# Multipole content of non-Kramers doublets

A non-Kramers doublet is a twofold degenerate level of an ion with integer angular momentum $J$. Every operator projected onto it can be expanded in the unit matrix and three Pauli matrices, the components of a pseudospin. Time reversal decides which multipoles of the ion each component can represent. The attempt in part 2 takes the time-reversal rule from a spin $\tfrac12$ and **is wrong**. Parts 3 and 4 expose the fault, part 5 repairs it, and part 6 measures the error in a model of Tb$^{3+}$ in Tb$_2$Ti$_2$O$_7$.

## 1. Conventions and model

Angular momenta are in units of $\hbar$, and $\{A,B\}=AB+BA$. The eigenstates $|m\rangle$ of $J_z$ carry Condon–Shortley phases, so that $J_\pm=J_x\pm iJ_y$ act as

$$J_\pm|m\rangle=\sqrt{J(J+1)-m(m\pm1)}\;|m\pm1\rangle . \tag{1}$$

Time reversal is the antiunitary operator $\Theta$ with

$$\Theta|m\rangle=(-1)^{J-m}|{-m}\rangle,\qquad \Theta\,\mathbf J\,\Theta^{-1}=-\mathbf J . \tag{2}$$

An operator $A$ has time parity $\eta$ if $\Theta A\Theta^{-1}=\eta A$. It is time-even for $\eta=+1$ and time-odd for $\eta=-1$. A multipole of rank $k$ is a real, traceless combination of symmetrised products of $k$ components of $\mathbf J$, so its time parity is $(-1)^k$. Dipoles and octupoles are odd, and quadrupoles are even.

We model the terbium ion as a $4f^8$ configuration in its Hund's-rule multiplet, $L=S=3$ and $J=6$. With a spin $g$ factor of 2, the Landé formula gives $g_J=\tfrac32$. The site is assumed to have $D_{3d}$ symmetry, with the threefold axis along $z$ and a twofold axis along $y$. The crystal field is time-even, and its lowest level is assumed to be the doublet

$$|+\rangle=a|4\rangle-b|{-5}\rangle,\qquad |-\rangle=a|{-4}\rangle+b|5\rangle, \tag{3}$$

with $a=\sqrt{1-b^2}$ and an assumed mixing amplitude $b$ = 0.2. The rotation $e^{-2\pi iJ_z/3}$ multiplies $|\pm\rangle$ by $e^{\mp2\pi i/3}$, and the rotation $e^{-i\pi J_y}$ exchanges the two states. These rotations do not commute on the pair, which therefore carries a two-dimensional irreducible representation of the site group.

A static shear in the $zx$ plane and a magnetic field $\mathbf B$ add the perturbation

$$H'=\lambda Q_{zx}+g_J\mu_B\,\mathbf B\cdot\mathbf J,\qquad Q_{zx}=\tfrac12\{J_z,J_x\}, \tag{4}$$

with an assumed quadrupolar coupling $\lambda$ = 0.01 meV. All numerical results belong to this model and to its assumed parameters.

We take the distance to the other crystal-field levels to be large compared with $k_BT$ and with the matrix elements of $H'$, and work with the first-order effective Hamiltonian $H_{\rm eff}=PH'P$. Here $P$ projects onto the doublet. It commutes with $\Theta$ because the doublet is an eigenspace of a time-even Hamiltonian. The Pauli matrices in the ordered basis $|+\rangle,|-\rangle$ are called $\sigma_x,\sigma_y,\sigma_z$ and have eigenvalues $\pm1$.

The ions are taken to be independent and in thermal equilibrium. We seek the zero-field splitting $\Delta$, the moment per ion $M=-g_J\mu_B\langle J_z\rangle$ in a field $B$ along $z$, and the susceptibility $\chi=\partial M/\partial B$ at $B=0$.

## 2. The wrong attempt

**This derivation contains a false line, and its result is wrong.** Its equations are marked W.

*Step 1.* A Hermitian operator projected onto the doublet has an expansion with real coefficients,

$$PAP=c_0+c_x\sigma_x+c_y\sigma_y+c_z\sigma_z . \tag{W1}$$

*Step 2.* Equations (2) and (3) give $\Theta|+\rangle=|-\rangle$, just as time reversal turns spin up into spin down. The attempt concludes that the pseudospin reverses like a spin $\tfrac12$:

$$\Theta\,\sigma_\alpha\,\Theta^{-1}=-\sigma_\alpha,\qquad \alpha=x,y,z . \tag{W2}$$

*Step 3.* For a time-even $A$, the expansion (W1) must be unchanged by $\Theta$. By (W2) this requires $c_x=c_y=c_z=0$. The quadrupole $Q_{zx}$ is time-even, so it projects onto a multiple of the unit matrix. It changes $m$ by one unit, whereas the two values of $m$ within either state of (3) differ by nine, so its diagonal elements vanish. Hence

$$PQ_{zx}P=0 . \tag{W3}$$

*Step 4.* For the time-odd dipole, (W2) admits all three Pauli matrices, and the rotations fix the form of the coupling. The longitudinal component follows from (3):

$$PJ_zP=(4a^2-5b^2)\,\sigma_z,\qquad g_\parallel=2g_J(4a^2-5b^2). \tag{5}$$

The state $|+\rangle$ contains $m\equiv1$ and the state $|-\rangle$ contains $m\equiv2$ modulo 3. The threefold axis therefore allows the element $\langle-|J_+|+\rangle$ and forbids the other three elements of $J_+$. The twofold rotation exchanges the states and turns $J_+$ into $-J_-$, so the allowed element equals minus its complex conjugate. Writing it as $ig_\perp/g_J$ with real $g_\perp$, the attempt obtains

$$H_{\rm eff}=\tfrac12\mu_B\left[g_\parallel B_z\sigma_z+g_\perp\left(B_x\sigma_y+B_y\sigma_x\right)\right]. \tag{W4}$$

It keeps $g_\perp$ as a free parameter, since none of its symmetry arguments makes it vanish.

*Step 5.* In a field along $z$ the levels are $\pm\mu B$, where $\mu=\tfrac12g_\parallel\mu_B$. Their Boltzmann populations give the **wrong result**

$$\Delta_{\rm W}=0,\qquad M_{\rm W}=\mu\tanh\frac{\mu B}{k_BT},\qquad \chi_{\rm W}=\frac{\mu^2}{k_BT}. \tag{W5}$$

According to (W4) and (W5), the shear has no effect on the doublet. The zero-field entropy stays at $k_B\ln2$, the susceptibility diverges as $T\to0$, and a transverse field $B_\perp$ opens a splitting $|g_\perp|\mu_BB_\perp$.

## 3. The symptom

The states (3) are explicit, so the elements that the attempt constrained by symmetry can be evaluated directly. Two paths lead from $|+\rangle$ to $|-\rangle$ under $J_+$, namely $4\to5$ and $-5\to-4$. By (1) they have the same matrix element,

$$\langle5|J_+|4\rangle=\langle-4|J_+|{-5}\rangle=\sqrt{22}.$$

The amplitudes in (3) weight the first path with $ab$ and the second with $-ab$. For the dipole the paths cancel:

$$\langle-|J_+|+\rangle=\sqrt{22}\,(ab-ab)=0 . \tag{6}$$

In $\{J_z,J_+\}$ each path acquires a further factor, the sum of its initial and final $m$. This factor is $9$ for the first path and $-9$ for the second, so the paths now add:

$$\langle-|\{J_z,J_+\}|+\rangle=\sqrt{22}\,(9ab+9ab)=18\sqrt{22}\,ab . \tag{7}$$

The operator $J_-$ takes $|+\rangle$ to $m=3$ and $m=-6$, neither of which occurs in $|-\rangle$. Since $Q_{zx}=\tfrac14\{J_z,J_++J_-\}$, it follows that

$$\langle-|Q_{zx}|+\rangle=\kappa,\qquad \kappa=\tfrac92\sqrt{22}\,ab . \tag{8}$$

For the assumed mixing, $\kappa$ = 4.14, in contradiction with (W3). **The time-even element that the attempt forbids is nonzero, and the time-odd element that it leaves free vanishes for every $b$.** The off-diagonal matrices $\sigma_x$ and $\sigma_y$ have thus been assigned to the wrong class of operators.

## 4. The faulty line

The fault is (W2). On the doublet write $\Theta=UK$, where $K$ conjugates the components of a state and $U$ is a unitary matrix. Conjugation leaves $\sigma_x$ and $\sigma_z$ unchanged and reverses $\sigma_y$. To reverse all three, $U$ must anticommute with $\sigma_x$ and $\sigma_z$ and commute with $\sigma_y$. This forces $U=e^{i\varphi}\sigma_y$ with a real phase $\varphi$, and then

$$\Theta^2=UU^*=\sigma_y\sigma_y^*=-1 .$$

Applying (2) twice gives instead

$$\Theta^2|m\rangle=(-1)^{J-m}(-1)^{J+m}|m\rangle=(-1)^{2J}|m\rangle . \tag{9}$$

For $J=6$ this is $\Theta^2=+1$. Since $\Theta^2$ is then the identity on the whole multiplet, no choice of basis or phases in the doublet can make (W2) true.

Step 2 checked the action of $\Theta$ on one state and presumed its action on the other. A spin $\tfrac12$ with $\Theta|+\rangle=|-\rangle$ has $\Theta|-\rangle=-|+\rangle$. For the states (3), equation (2) gives

$$\Theta|-\rangle=a|4\rangle-b|{-5}\rangle=+|+\rangle .$$

Thus $\Theta=\sigma_xK$ on the doublet, and the line that replaces (W2) is

$$\Theta\sigma_x\Theta^{-1}=+\sigma_x,\qquad \Theta\sigma_y\Theta^{-1}=+\sigma_y,\qquad \Theta\sigma_z\Theta^{-1}=-\sigma_z . \tag{10}$$

The Pauli algebra cannot detect the slip. Suppose the three components have definite time parities $\eta_x,\eta_y,\eta_z$. Applying $\Theta$ to $\sigma_x\sigma_y=i\sigma_z$ conjugates the factor $i$ and gives

$$\eta_x\eta_y\eta_z=-1 .$$

Both (W2), with three odd components, and (10), with one, satisfy this condition. The sign of $\Theta^2$ selects between them.

## 5. The mended derivation

### Any doublet with integer $J$

The premises are that $\Theta^2=+1$ and that $\Theta$ maps the doublet onto itself. No point symmetry is needed.

For any state $\psi$ of the doublet, the combinations $\psi+\Theta\psi$ and $i(\psi-\Theta\psi)$ are left unchanged by $\Theta$. Since $\psi$ is a linear combination of these two, the invariant states span the doublet. Antiunitarity means $\langle\phi|\phi'\rangle=\langle\Theta\phi|\Theta\phi'\rangle^*$, so the overlap of two invariant states is real. Gram–Schmidt orthogonalisation then involves real coefficients and preserves the invariance. There is consequently an orthonormal basis with

$$\Theta|u\rangle=|u\rangle,\qquad \Theta|v\rangle=|v\rangle .$$

Let $\tau_x,\tau_y,\tau_z$ be the Pauli matrices in the ordered basis $|u\rangle,|v\rangle$. In this basis $\Theta$ is plain complex conjugation. The real matrices $\tau_x$ and $\tau_z$ are time-even, and the imaginary matrix $\tau_y$ is time-odd.

For a Hermitian operator of time parity $\eta$, and basis states $r$ and $s$ taken from $u,v$,

$$\langle r|A|s\rangle=\langle\Theta r|\Theta As\rangle^*=\eta\,\langle r|A|s\rangle^* .$$

A time-even operator therefore has a real symmetric matrix, and a time-odd operator has an imaginary antisymmetric one:

$$PAP=\begin{cases}c_0+c_x\tau_x+c_z\tau_z, & \eta=+1,\\ c_y\tau_y, & \eta=-1.\end{cases} \tag{11}$$

**A non-Kramers doublet has two time-even pseudospin components and one time-odd component.** All multipoles of odd rank project onto multiples of the same matrix $\tau_y$. Multipoles of even rank project onto the unit matrix and the other two components.

In particular $PJ_iP=j_i\tau_y$, with three real numbers $j_i$ that form a vector $\mathbf j$. Define the $g$ matrix by writing the projected Zeeman term as $\tfrac12\mu_B\sum_{i,\alpha}B_i\,g_{i\alpha}\tau_\alpha$, and the principal $g$ values as the square roots of the eigenvalues of $gg^{\mathsf T}$. Then

$$g_{i\alpha}=2g_J\,j_i\,\delta_{\alpha y},\qquad gg^{\mathsf T}=4g_J^2\;\mathbf j\,\mathbf j^{\mathsf T}. \tag{12}$$

This matrix annihilates every vector perpendicular to $\mathbf j$. The principal values are $2g_J|\mathbf j|$, $0$ and $0$, so **at most one principal $g$ value is nonzero**. A field perpendicular to $\mathbf j$ produces no splitting in first order.

### The trigonal doublet of $J=6$

For the states (3), an invariant basis is

$$|u\rangle=\frac{|+\rangle+|-\rangle}{\sqrt2},\qquad |v\rangle=\frac{|+\rangle-|-\rangle}{i\sqrt2}.$$

As operators on the doublet, $\sigma_z=\tau_y$, $\sigma_x=\tau_z$ and $\sigma_y=\tau_x$. Equations (10) and (11) therefore say the same thing, and the label of the odd component depends on the basis.

The second quadrupole that changes $m$ by one unit is $Q_{zy}=\tfrac12\{J_z,J_y\}=\{J_z,J_+-J_-\}/4i$. By (7), its element $\langle-|Q_{zy}|+\rangle$ is $-i\kappa$. Together with (5), (6) and (8), none of which used (W2), this gives

$$PJ_zP=\frac{g_\parallel}{2g_J}\,\sigma_z,\qquad PJ_xP=PJ_yP=0,$$

$$PQ_{zx}P=\kappa\,\sigma_x,\qquad PQ_{zy}P=-\kappa\,\sigma_y . \tag{13}$$

The component $\sigma_z$ is a magnetic dipole, while $\sigma_x$ and $\sigma_y$ are quadrupoles. A state with its pseudospin along $x$ has $\langle\mathbf J\rangle=0$ and $\langle Q_{zx}\rangle=\kappa$. The effective Hamiltonian that replaces (W4) is

$$H_{\rm eff}=\mu B_z\,\sigma_z+\delta\,\sigma_x,\qquad \delta=\lambda\kappa . \tag{14}$$

The two Pauli matrices anticommute, so for a field $B$ along $z$ the levels are $\pm E$ with

$$E=\sqrt{\mu^2B^2+\delta^2},\qquad \Delta=2\delta=9\sqrt{22}\,ab\,\lambda . \tag{15}$$

The free energy per ion is $F=-k_BT\ln\left[2\cosh(E/k_BT)\right]$. From $M=-\partial F/\partial B$ and $\partial E/\partial B=\mu^2B/E$ we find

$$M=\frac{\mu^2B}{E}\tanh\frac{E}{k_BT},\qquad \chi=\frac{\mu^2}{\delta}\tanh x,\qquad x=\frac{\delta}{k_BT}. \tag{16}$$

The zero-field entropy per ion, $s=-\partial F/\partial T$, is

$$s=k_B\left[\ln(2\cosh x)-x\tanh x\right]. \tag{17}$$

As $T\to0$ the entropy vanishes and the susceptibility tends to the finite value $\mu^2/\delta$. At $B=0$ the shear selects the nondegenerate ground state $|v\rangle$, which has no dipole moment. The field induces a moment by mixing $|u\rangle$ into it.

### The cubic doublet of $J=2$

Equation (12) also permits $\mathbf j=0$, in which case the odd component represents no dipole at all. Take $J=2$ in a cubic field proportional to $J_x^4+J_y^4+J_z^4$. This operator has the eigenvalue 24 on the two states

$$|u\rangle=\frac{|2\rangle+|{-2}\rangle}{\sqrt2},\qquad |v\rangle=|0\rangle,$$

and the eigenvalue 18 on the remaining three. The pair is the $\Gamma_3$ doublet, and by (2) both of its states are invariant under $\Theta$.

The operators $J_x$ and $J_y$ take either state to $m=\pm1$. The operator $J_z$ annihilates $|v\rangle$ and takes $|u\rangle$ to a multiple of $|2\rangle-|{-2}\rangle$. All these vectors are orthogonal to the doublet, so $P\mathbf JP=0$ and all three $g$ values vanish.

The quadrupole $O_2^0=3J_z^2-J(J+1)$ has the eigenvalue $6$ on $|u\rangle$ and $-6$ on $|v\rangle$. The quadrupole $O_2^2=J_x^2-J_y^2=\tfrac12(J_+^2+J_-^2)$ has no diagonal elements in the doublet. Equation (1) gives $\langle\pm2|J_\pm^2|0\rangle=2\sqrt6$, so $\langle u|O_2^2|v\rangle=2\sqrt3$.

Define the octupole $T_{xyz}$ as the average of $J_xJ_yJ_z$ over its six orderings. The commutation relations give $J_xJ_zJ_y+J_yJ_zJ_x=\tfrac12\{J_z,\{J_x,J_y\}\}$, and the other four orderings sum to $\{J_z,\{J_x,J_y\}\}$. Hence

$$T_{xyz}=\tfrac14\{J_z,\{J_x,J_y\}\}=\frac{1}{8i}\{J_z,J_+^2-J_-^2\}.$$

Its elements $\langle2|T_{xyz}|0\rangle$ and $\langle-2|T_{xyz}|0\rangle$ both equal $-i\sqrt6/2$, so $\langle u|T_{xyz}|v\rangle=-i\sqrt3$. Its diagonal elements vanish by (11). Collecting these results,

$$PO_2^0P=6\tau_z,\qquad \sqrt3\,PO_2^2P=6\tau_x,\qquad PT_{xyz}P=\sqrt3\,\tau_y . \tag{18}$$

The two even components are quadrupoles and the odd component is an octupole. The rule (W2) would have forced both quadrupoles to be multiples of the unit matrix.

## 6. Size of the error in the terbium model

The longitudinal coupling is the same in both treatments: $g_\parallel$ = 10.9, and $\mu$ = 5.46 $\mu_B$. The attempt misses the whole zero-field splitting, which by (15) is $\Delta$ = 0.0827 meV, or $\Delta/k_B$ = 0.960 K.

Dividing the susceptibility in (W5) by that in (16) gives

$$\frac{\chi_{\rm W}}{\chi}=\frac{x}{\tanh x}. \tag{19}$$

This ratio exceeds 1 for every $x>0$, because $\tanh x<x$. It behaves as $1+x^2/3$ for small $x$ and grows as $x$ for large $x$. The table compares the two susceptibilities and lists the entropy (17), for which the attempt gives $s/k_B=\ln2$ = 0.693 at every temperature.

| $T$ (K) | $x$ | $\chi_{\rm W}$, wrong ($\mu_B$/T) | $\chi$, mended ($\mu_B$/T) | $\chi_{\rm W}/\chi$ | $s/k_B$, mended |
|---|---|---|---|---|---|
| 2 | 0.240 | 10.0 | 9.82 | 1.02 | 0.665 |
| 0.5 | 0.960 | 40.0 | 31.1 | 1.29 | 0.382 |
| 0.1 | 4.80 | 200 | 41.7 | 4.80 | 7.18 × 10⁻⁴ |
| 0.05 | 9.60 | 400 | 41.7 | 9.60 | 9.28 × 10⁻⁸ |

At 2 K the wrong susceptibility is too large by 1.9 percent. The ratio reaches 2 at $x$ = 1.92, which corresponds to 0.251 K. On further cooling the mended susceptibility levels off at 41.7 $\mu_B$/T, while the wrong one diverges.

Replacing (W2) by (10) lets the shear split the doublet and turns the Curie law (W5) into the susceptibility (16); the figure shows both against temperature on logarithmic axes, for $b$ = 0.2 and $\lambda$ = 0.01 meV. The curves merge well above $\delta/k_B$ = 0.480 K, so high-temperature data would hardly reveal the fault. Below 0.251 K they differ by more than a factor of 2, as $\chi_{\rm W}$ keeps rising as $1/T$ and $\chi$ approaches the plateau $\mu^2/\delta$.

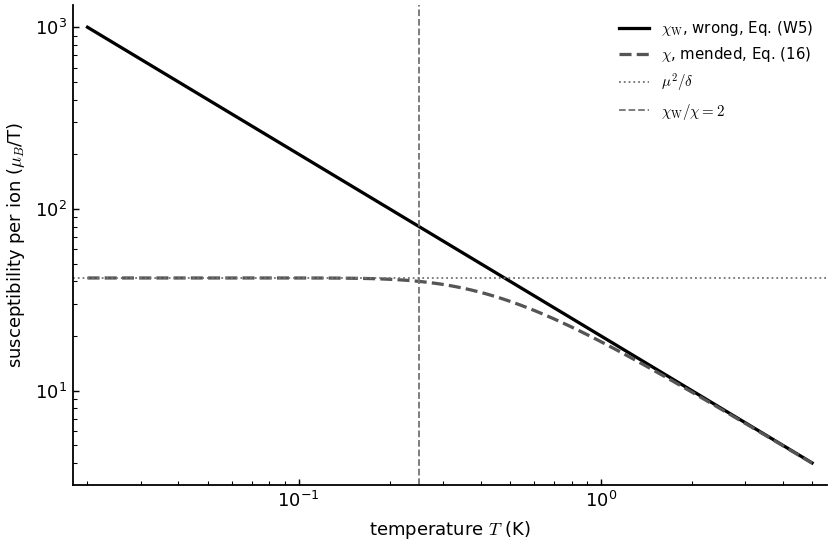

The error persists in a finite field. The Zeeman term in (14) equals the shear term at $B=\delta/\mu$ = 0.131 T. At $B$ = 0.1 T and $T$ = 0.1 K, equation (W5) gives a moment of 5.45 $\mu_B$, whereas (16) gives 3.32 $\mu_B$.

A transverse field does not enter (14), so within the projected problem it leaves the splitting at $\Delta$. Interpreting that splitting through (W4) at $B_\perp$ = 1 T would yield $g_\perp=\Delta/\mu_BB_\perp$ = 1.43, a value that would halve if the field were doubled. By (12) and (13), the transverse $g$ value of the doublet is zero.